## Response of a trapped void to gap, wetting and pressure

When underfill runs faster along the edges of a die than across its middle, the edge fronts can merge and seal a pocket of air. The pocket then changes volume until its pressure balances the ambient pressure and the capillary pressure of the surrounding meniscus.

### Premises and equilibrium size

Die and substrate are rigid parallel plates a distance $h$ apart. The void spans the gap and is circular in plan, with a radius $R$ defined by its volume, $V=\pi R^2h$. At sealing it has volume $V_0$, radius $R_0$ and pressure $p_s$. All pressures are absolute. The results hold under four premises.

- The air is an ideal gas at constant temperature. It neither dissolves nor escapes, and the resin adds no vapour to it.
- The resin is incompressible and stays liquid until the void comes to rest. It is connected to a fillet, treated as a reservoir with a flat surface at the ambient pressure $p_a$. Gravity is omitted, so the resin at rest is at $p_a$ throughout.
- The resin has surface tension $\gamma$. Its contact angle $\theta$, measured through the liquid, is the same on both plates, has no hysteresis, and lies in $0\le\theta<\pi/2$.
- The radius is large compared with $h$, and the in-plane curvature of the rim is omitted until the last subsection.

Three terms of the free energy depend on $V$. Making room for the void costs the work $p_aV$. The gas, for which $pV=p_sV_0$, contributes $-p_sV_0\ln(V/V_0)$. The void also leaves the area $V/h$ dry on each of the two plates, and by Young's equation dry wall costs $\gamma\cos\theta$ more per unit area than wetted wall. Hence

$$
G(V)=p_aV-p_sV_0\ln\frac{V}{V_0}+p_cV,\qquad p_c=\frac{2\gamma\cos\theta}{h}. \tag{1}
$$

Setting $dG/dV=p_a+p_c-p_sV_0/V$ to zero gives the residual volume fraction

$$
f\equiv\frac{V}{V_0}=\frac{p_s}{p_a+2\gamma\cos\theta/h},\qquad R=R_0\sqrt f. \tag{2}
$$

Since $d^2G/dV^2=p_sV_0/V^2>0$, this volume is stable. The gas ends at the pressure $P=p_a+p_c$. The excess $p_c$ is the Young–Laplace jump $\gamma/r$ across a meniscus whose cross-section is a circular arc of radius $r=h/(2\cos\theta)$, centred on the gas side.

### The question

Edge fronts enclose a pocket of radius 1 mm under a die with a gap of 20 µm. The pocket seals at the ambient pressure of 100 kPa and remains exposed to it. The model resin has an assumed surface tension of 30 mN/m and an assumed contact angle of 30°; all numerical results belong to this model.

Starting each time from this reference state, predict the sign and size of the change in $f$ when:

1. the gap is halved;
2. poorer wetting raises the contact angle to an assumed 60°;
3. the pocket is sealed in a chamber at 10 kPa, which is then vented to 100 kPa;
4. the pocket is sealed as before, and the ambient pressure is then raised to 500 kPa;
5. the pocket is sealed at 10 kPa and the chamber stays at that pressure;
6. the sealed radius is reduced to 100 µm.

### Prediction by reasoning

In the reference state $p_c$ is 2.60 kPa, so $f$ is 0.9747. The response is governed by the share of the final gas pressure that capillarity supplies,

$$
\varepsilon=\frac{p_c}{p_a+p_c},
$$

which here is 2.53 %. Logarithmic differentiation of Eq. (2) gives

$$
d\ln f=d\ln p_s-(1-\varepsilon)\,d\ln p_a-\varepsilon\,\bigl(d\ln\gamma-d\ln h-\tan\theta\,d\theta\bigr). \tag{3}
$$

The sealing pressure thus acts with weight one, the ambient pressure with a weight close to one, and the gap and the surface properties with the small weight $\varepsilon$.

**Case 1.** Halving the gap doubles $p_c$, which raises $P$ by the fraction $\varepsilon$. The residual fraction should fall by about $\varepsilon$.

**Case 2.** Poorer wetting multiplies $p_c$ by the ratio of the cosines, $k_c$, equal to 0.577. The gas is compressed less, and $f$ should rise by about $\varepsilon(1-k_c)$. Because $f$ stays below $p_s/p_a=1$, no loss of wetting within the premises can raise it by more than $p_c/p_a$, or 2.60 %.

**Case 3.** The pocket holds one tenth as much gas and ends at the same pressure as in the reference state. Its volume should fall to one tenth.

**Case 4.** The amount of gas is unchanged, while the dominant part of $P$ grows fivefold. The volume should fall to about one fifth, remaining slightly above that value because $p_c$ does not grow with $p_a$.

**Case 5.** The two large terms of Eq. (3) nearly cancel when $p_s$ and $p_a$ change together. With $p_s=p_a$, Eq. (2) reads $1/f=1+p_c/p_a$. The ratio $p_c/p_a$ grows tenfold, so $f$ should fall by roughly $9\varepsilon$, much less than in case 3.

**Case 6.** Equation (2) does not contain $R_0$ and predicts no change. Any effect must come from the omitted in-plane curvature, which adds a pressure of order $\gamma/R$ to the gas. With $R\approx R_0$, reducing the sealed radius to $R_0'$ should lower $f$ by roughly the fraction $(\gamma/P)(1/R_0'-1/R_0)$, or 0.26 %.

### Calculation of the finite changes

Let $p_s$, $p_a$ and $p_c$ be multiplied by $k_s$, $k_a$ and $k_c$. Dividing the new value $f'$ from Eq. (2) by the reference value gives

$$
\frac{f'}{f}=\frac{k_s}{(1-\varepsilon)k_a+\varepsilon k_c}, \tag{4}
$$

with $\varepsilon$ taken in the reference state. The table compares the estimates of the relative change $f'/f-1$ with this formula. The sealed radius is the same in every row.

| Case | Estimated change (%) | Calculated change (%) | Residual fraction | Final radius (µm) |
|---|---|---|---|---|
| Reference | – | – | 0.9747 | 987 |
| 1. Half the gap | −2.53 | −2.47 | 0.9506 | 975 |
| 2. Poorer wetting | +1.07 | +1.08 | 0.9852 | 993 |
| 3. Sealed at low pressure, vented | −90 | −90 | 0.09747 | 312 |
| 4. Pressurised after sealing | −80 | −79.6 | 0.1990 | 446 |
| 5. Kept at low pressure | −22.8 | −18.6 | 0.7938 | 891 |

Each predicted sign is confirmed. In cases 1, 2 and 5, Eq. (4) has the form $1/(1+u)$, with $u=\varepsilon$, $-\varepsilon(1-k_c)$ and $9\varepsilon$ respectively. The estimate was $-u$, and the calculated change lies above it by $u^2/(1+u)$. This difference is largest in case 5, where $u$ is 0.228. In case 4 the ratio is $1/(5-4\varepsilon)$, slightly above one fifth as predicted.

Cases 3 and 5 trap the same amount of gas, so the difference between them is the effect of venting: most of the shrinkage in case 3 comes from the rise in ambient pressure after sealing. To halve the void by capillarity with $p_s=p_a$ requires $p_c=p_a$. At 100 kPa the model resin would need a gap $h=2\gamma\cos\theta/p_a$ of 0.520 µm.

The residual fraction hardly depends on the gap while $p_c\ll p_a$ and tends to proportionality with $h$ once $p_c$ dominates, as the curves of Eq. (2) show for the pressures of the reference state and of cases 3 to 5, with $\gamma$ held at 30 mN/m and $\theta$ at 30°. The crossover $p_c=p_a$, marked for an ambient pressure of 100 kPa, lies at a tenfold wider gap when the chamber stays at 10 kPa. Cases 3 and 5 approach each other in the narrowest gaps, where capillarity supplies most of the final gas pressure and venting adds little.

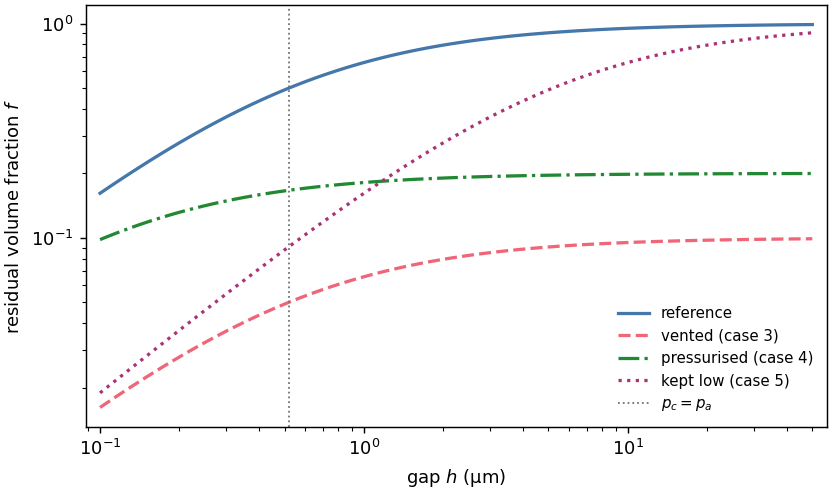

### Calculation of the effect of pocket size

For case 6 the energy of the rim is added to Eq. (1), on the premise that the rim keeps the cross-section of a straight meniscus. That arc has half-angle $\varphi=\pi/2-\theta$, radius $r=h/(2\sin\varphi)$ and length $2r\varphi$. It bulges into the resin beyond the contact lines by a segment of area $S=r^2(\varphi-\sin\varphi\cos\varphi)$. This part of the void dries no wall, so Eq. (1) overcounts the wall energy by $p_cS=\gamma S/r$ per unit length of rim. The net rim energy per unit length is

$$
\tau=2\gamma r\varphi-\frac{\gamma S}{r}=\kappa\gamma h,\qquad \kappa=\frac12\left(\frac{\varphi}{\sin\varphi}+\cos\varphi\right),
$$

and $\kappa$ is 0.855 for the reference contact angle. Adding $2\pi R\tau$ to $G$ and using $dR/dV=1/(2\pi Rh)$ raises the equilibrium gas pressure by $\kappa\gamma/R$. With $x=R/R_0$ and $b=\kappa\gamma/R_0$, the balance $p_s/x^2=P+b/x$ becomes

$$
Px^2+bx=p_s,\qquad x=\frac{\sqrt{b^2+4Pp_s}-b}{2P}. \tag{5}
$$

The residual fraction $x^2$ is 0.9744 for the reference pocket and 0.9722 for the small one. It falls by 0.23 %, less than the estimate mainly because $\kappa<1$.

Equation (5) also bounds the error of Eq. (2). Since $p_s=Pf$, it gives $(f-x^2)/f=bx/(Pf)$, and $x<\sqrt f$ makes this smaller than $\kappa\gamma/(PR)$, with $R$ taken from Eq. (2). The largest value of this bound among the six rows of the table is 0.23 %, so including the rim changes none of the signs found there.